# Reactant depletion and the temperature advantage of hydrazine over ammonia

In the nitrogen half-cycle of nitride atomic layer deposition, a dose of ammonia or hydrazine removes the ligands that the preceding precursor left on the surface. A first-order rate law gives the wafer temperature at which a hydrazine dose removes the same fraction of ligands as an ammonia dose of equal length. That result assumes that the surface sees the supplied pressure, although the reaction consumes the gas that it is fed. This tutorial locates the assumption, replaces it with a balance of molecules, and evaluates the correction for hydrazine supplied at one hundredth of the ammonia pressure.

## The matching condition

Let $\theta$ be the fraction of ligands still on the surface, with $\theta=1$ at the start of the dose. The index $i$ stands for ammonia (a) or hydrazine (h). Removal is taken to be irreversible and first order both in $\theta$ and in the partial pressure $p(t)$ of the reactant at the surface:

$$
\frac{d\theta}{dt}=-k_i\,p(t)\,\theta,\qquad k_i=A_i\exp\!\left(-\frac{E_i}{RT}\right). \tag{1}
$$

Here $T$ is the surface temperature, constant during the half-cycle, and $R$ is the gas constant. The molar barrier $E_i>0$ and the prefactor $A_i$, in $\mathrm{Pa^{-1}\,s^{-1}}$, are independent of temperature and coverage. Dividing by $\theta$ and integrating over the half-cycle gives the final ligand fraction $\theta_f$:

$$
\ln\frac{1}{\theta_f}=k_iX_i,\qquad X_i=\int_0^\infty p(t)\,dt. \tag{2}
$$

The integral $X_i$ is the exposure. Equation (2) holds for any pulse shape, so the two gases leave the same $\theta_f$ when

$$
k_h(T_h)\,X_h=k_a(T_a)\,X_a. \tag{3}
$$

The assumption under study enters at the next step. For a dose of length $t_d$ at supplied pressure $p_i$, the exposure is set to

$$
X_i=p_i\,t_d. \tag{4}
$$

With equal dose times, $t_d$ cancels from (3). Taking logarithms gives the hydrazine temperature, which we call $T_0$ to mark that it rests on (4):

$$
\frac{1}{T_0}=\frac{E_a}{E_hT_a}+\frac{R}{E_h}\ln\frac{A_hp_h}{A_ap_a}. \tag{5}
$$

The temperature advantage is the ammonia temperature minus the hydrazine temperature. Subtracting $1/T_a$ from (5) shows when it is positive:

$$
\frac{1}{T_0}-\frac{1}{T_a}=\frac{R}{E_h}\,G,\qquad G=\frac{E_a-E_h}{RT_a}+\ln\frac{A_hp_h}{A_ap_a}. \tag{6}
$$

The margin $G$ is the logarithm of the hydrazine removal rate over the ammonia removal rate, both taken at $T_a$ and at their supplied pressures. Under assumption (4), hydrazine has an advantage when $G>0$.

## Replacing the assumption with a balance

Equations (1) to (3) make no use of (4), so dropping the assumption amounts to recalculating the exposure. Take a well-mixed chamber of volume $V$ that contains ideal gas at a fixed temperature $T_g$, independent of the wafer temperature. Gas leaves at a constant volumetric flow $Q_i$, measured at chamber conditions. The reactive surface has area $S$, is all at temperature $T$, and starts with $n_s$ ligands per unit area. Removing one ligand consumes $\nu_i$ reactant molecules, and the reactant takes part in no other reaction.

The feed $J(t)$, in molecules per second, equals $J_i$ during the dose and zero afterwards. We define the supplied pressure as the steady partial pressure that this feed would sustain without any reaction:

$$
J_i=\frac{Q_i\,p_i}{k_BT_g},
$$

where $k_B$ is the Boltzmann constant. The number of reactant molecules in the gas changes through feed, exhaust and reaction:

$$
\frac{V}{k_BT_g}\frac{dp}{dt}=J(t)-\frac{Q_i\,p}{k_BT_g}+\nu_i n_sS\,\frac{d\theta}{dt}. \tag{7}
$$

The last term is negative because $\theta$ falls.

Integrate (7) over the dose and the purge that follows. The chamber starts free of reactant and the purge is taken to be complete, so $p$ vanishes at both ends and the left side integrates to zero:

$$
0=J_it_d-\frac{Q_iX_i}{k_BT_g}-\nu_in_sS\,(1-\theta_f).
$$

Solving for the exposure gives the replacement for (4):

$$
X_i=p_it_d\,(1-u_i),\qquad u_i=\eta_i(1-\theta_f),\qquad \eta_i=\frac{\nu_in_sS\,k_BT_g}{Q_i\,p_i\,t_d}. \tag{8}
$$

The ratio $\eta_i$ compares the molecules needed to clear the whole surface with the molecules supplied. The utilization $u_i$ is the fraction of the supplied molecules that the surface consumes. Assumption (4) is therefore the limit of zero utilization.

The chamber volume has dropped out. A slow rise and decay of the pressure changes the pulse shape but leaves the exposure at the value (8), provided that the purge is complete.

## The corrected temperature and its first-order term

Both gases are required to reach the same $\theta_f$, so both utilizations follow from (8) without any knowledge of the rate constants. Inserting (8) into (3) replaces each $p_i$ in (5) by $p_i(1-u_i)$:

$$
\frac{1}{T_h}=\frac{1}{T_0}-\frac{R}{E_h}\,w,\qquad w=\ln\frac{1-u_a}{1-u_h}. \tag{9}
$$

With the abbreviation $\varepsilon=RT_0/E_h$, this reads

$$
T_h=\frac{T_0}{1-\varepsilon w}. \tag{10}
$$

For positive $T_0$, a finite positive solution requires $u_a<1$, $u_h<1$ and $\varepsilon w<1$. If $u_h\ge 1$, the dose contains no more molecules than the target removal consumes, and no finite rate constant reaches the target. If the utilizations are equal, $w=0$ and (5) stands even when both gases are strongly depleted. The correction thus comes from the difference in depletion between the two gases.

For small utilizations, the logarithm expands as

$$
w=(u_h-u_a)+\tfrac12\,(u_h^2-u_a^2)+\dots
$$

Inserting this into $T_h=T_0(1+\varepsilon w+\varepsilon^2w^2+\dots)$ and collecting orders gives $T_h=T_0+\delta T_1+\delta T_2+\dots$, with the first correction

$$
\boxed{\;\delta T_1=\frac{RT_0^2}{E_h}\,(u_h-u_a)\;} \tag{11}
$$

and the next term

$$
\delta T_2=\frac{RT_0^2}{E_h}\left[\tfrac12\,(u_h^2-u_a^2)+\varepsilon\,(u_h-u_a)^2\right]. \tag{12}
$$

In (11), $u_h-u_a$ is the extra fractional loss of exposure that hydrazine suffers. The factor $RT_0^2/E_h$ is the reciprocal of $d\ln k_h/dT$ at $T_0$, and it converts that loss into the temperature rise that compensates for it.

When $u_h>u_a$, the first correction is a lower bound on the full shift. The quantity $w$ is the integral of $1/(1-u)$ from $u_a$ to $u_h$, so it exceeds $u_h-u_a$. In addition, $1/(1-\varepsilon w)$ exceeds $1+\varepsilon w$ for $0<\varepsilon w<1$. Together these give $T_h-T_0>\delta T_1$.

## Size at one hundredth of the ammonia pressure

For equal flows and equal stoichiometry, (8) gives $u_h/u_a=p_a/p_h$. Hydrazine supplied at one hundredth of the ammonia pressure is then utilized a hundred times as strongly. The pressure ratio acts twice: through the logarithm in (5), and through the utilization in (11).

The numbers below describe a model nitride process. Every entry in the table is assumed, including the barriers and the prefactor ratio, so the results belong to this model and are not measured properties of either gas.

| Assumed parameter | Value |
|---|---|
| Ammonia barrier $E_a$ | 60 kJ/mol |
| Hydrazine barrier $E_h$ | 30 kJ/mol |
| Prefactor ratio $A_h/A_a$ | 1 |
| Ammonia pressure $p_a$ | 100 Pa |
| Dose time $t_d$ | 1 s |
| Target ligand fraction $\theta_f$ | 0.01 |
| Temperature $T_a$ at which ammonia reaches the target | 700 K |
| Ligand density $n_s$ | 4 nm⁻² |
| Reactive area $S$, wafer and heated hardware | 0.15 m² |
| Molecules per ligand, $\nu_a=\nu_h$ | 1 |
| Exhaust flow, $Q_a=Q_h$ | 0.02 m³/s |
| Gas temperature $T_g$ | 500 K |

The hydrazine pressure is $p_h=$ 1.0 Pa. In (6), the barrier difference contributes 5.15 to the margin and the pressure ratio takes away 4.61, which leaves $G=$ 0.549. Equation (5) gives $T_0=$ 632.6 K, an uncorrected advantage of 67.4 K.

Reaching the target consumes 5.94 × 10¹⁷ molecules of either gas. The ammonia dose supplies 2.90 × 10²⁰ molecules and the hydrazine dose 2.90 × 10¹⁸, so $u_a=$ 0.00205 and $u_h=$ 0.205. The conversion factor is $RT_0^2/E_h=$ 111 K, and the first correction is

$\delta T_1=$ 22.5 K.

With $\varepsilon=$ 0.175, the second-order term adds 3.1 K. The closed form (10) gives a full shift of 26.3 K, of which the first correction accounts for 86 percent. The hydrazine temperature becomes $T_h=$ 658.8 K, and the advantage falls to 41.2 K. Depletion removes 39 percent of the advantage predicted by (5).

The same error can be expressed as residual ligands. Suppose that the hydrazine process is run at the uncorrected temperature $T_0$. By the definition of $T_0$, its product $k_hp_ht_d$ equals the ammonia value, which (2) and (8) fix at $K_0=\ln(1/\theta_f)/(1-u_a)=$ 4.61. The ligand fraction $\theta'$ that it leaves satisfies

$$
\ln\frac{1}{\theta'}=K_0\left[1-\eta_h(1-\theta')\right]. \tag{13}
$$

The left side falls and the right side rises with $\theta'$, so the root is unique. With $\eta_h=$ 0.207 it is $\theta'=$ 0.0251, which is 2.5 times the target.

## The pressure during the dose

The balance also shows when the exposure is lost. In the limit where the residence time $V/Q_i$ goes to zero, the left side of (7) drops out. Substituting (1) for $d\theta/dt$ then gives the pressure during the dose:

$$
p=\frac{p_i}{1+D\theta},\qquad D=\eta_i\,k_i\,p_i\,t_d. \tag{14}
$$

The pressure is lowest at the start, when the surface is fully covered, and it recovers as the ligands disappear. Putting (14) into (1) and separating the variables gives

$$
\ln\frac{1}{\theta}+D\,(1-\theta)=k_i\,p_i\,t.
$$

At $t=t_d$ this reproduces (2) with the exposure (8).

For hydrazine at $T_h$ in the model, $D=$ 1.20. The pressure starts at 45 percent of the supplied value and ends at 98.8 percent. Its average over the dose is 79.5 percent, and by (2) this average is what determines the removal. A pressure that has nearly recovered by the end of the dose therefore does not establish that assumption (4) holds.

## How much hydrazine flow the advantage needs

Combining (6) and (9) gives

$$
\frac{1}{T_h}-\frac{1}{T_a}=\frac{R}{E_h}\,(G-w).
$$

The advantage survives as long as $w<G$. In the model, $w=$ 0.227 against $G=$ 0.549. Setting $w=G$ gives the break-even utilization

$$
u_h^{*}=1-(1-u_a)\,e^{-G}, \tag{15}
$$

which is 0.424 here.

By (8), the utilization can be lowered at fixed $p_h$ and $t_d$ by raising the exhaust flow and the feed in proportion. The next table uses several assumed flows during the hydrazine step and leaves the ammonia process unchanged. Equation (5) gives the same $T_0$ for every row, because it does not contain the flow.

| $Q_h$ (m³/s) | $u_h$ | $\delta T_1$ (K) | Full shift $T_h-T_0$ (K) | Advantage $T_a-T_h$ (K) |
|---|---|---|---|---|
| 0.1 | 0.0410 | 4.3 | 4.4 | 63.0 |
| 0.05 | 0.0820 | 8.9 | 9.4 | 58.0 |
| 0.02 | 0.205 | 22.5 | 26.3 | 41.2 |
| 0.01 | 0.410 | 45.2 | 64.2 | 3.2 |
| 0.008 | 0.513 | 56.6 | 90.9 | -23.5 |

The advantage vanishes at $Q_h=$ 0.00967 m³/s. Below that flow, the model's hydrazine process needs a hotter wafer than its ammonia process, despite the lower barrier.

The hydrazine temperature climbs away from $T_0$ ever more steeply as the flow is reduced, and it crosses $T_a=$ 700 K at the break-even flow. The figure shows the full result (10) and its first- and second-order approximations against $Q_h$, with $p_h=$ 1.0 Pa, $t_d=$ 1 s and the ammonia process held fixed. The three curves merge at high flow, but at low flow both approximations fall short of $T_h$ and so overstate the advantage.

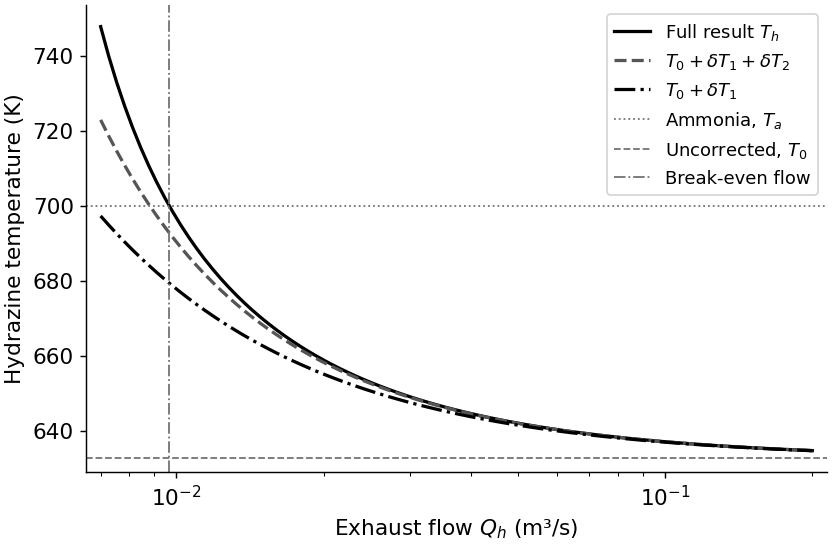

## The correction in a cross-flow chamber

The balance extends to a chamber that is not well mixed. Let the gas pass along the surface in one direction, uniform across the channel and without diffusion along it. Require each gas to reach $\theta_f$ at the downstream edge, with ammonia doing so at $T_a$.

That edge sees the exhaust pressure. Integrating the balance for the whole channel over time therefore gives its exposure as $p_it_d[1-\eta_i(1-\bar\theta)]$, where $\bar\theta$ is the final ligand fraction averaged over the surface. The same balance, applied up to any intermediate position, shows that the exposure decreases downstream. Hence $0\le\bar\theta\le\theta_f$.

Equations (9) and (10) then hold with each $u_i$ lying between $\eta_i(1-\theta_f)$ and $\eta_i$. Since $T_h$ rises with $u_h$ and falls with $u_a$, the model with equal flows of 0.02 m³/s has $T_h$ between 658.8 K and 659.2 K. The cross-flow and well-mixed chambers thus need the same hydrazine temperature to within one kelvin.

## Range of validity

Equations (9) and (10) rest on irreversible first-order removal with one barrier and a constant prefactor for each gas, equal dose times, and a reactive surface at one temperature. They also require an ideal gas at fixed temperature and exhaust flow, a fixed number of molecules consumed per ligand, no other loss of reactant, and a complete purge. The utilization (8) is that of a well-mixed chamber. The first correction (11) is the leading term of (10) in the utilizations, and (12) gives the next term.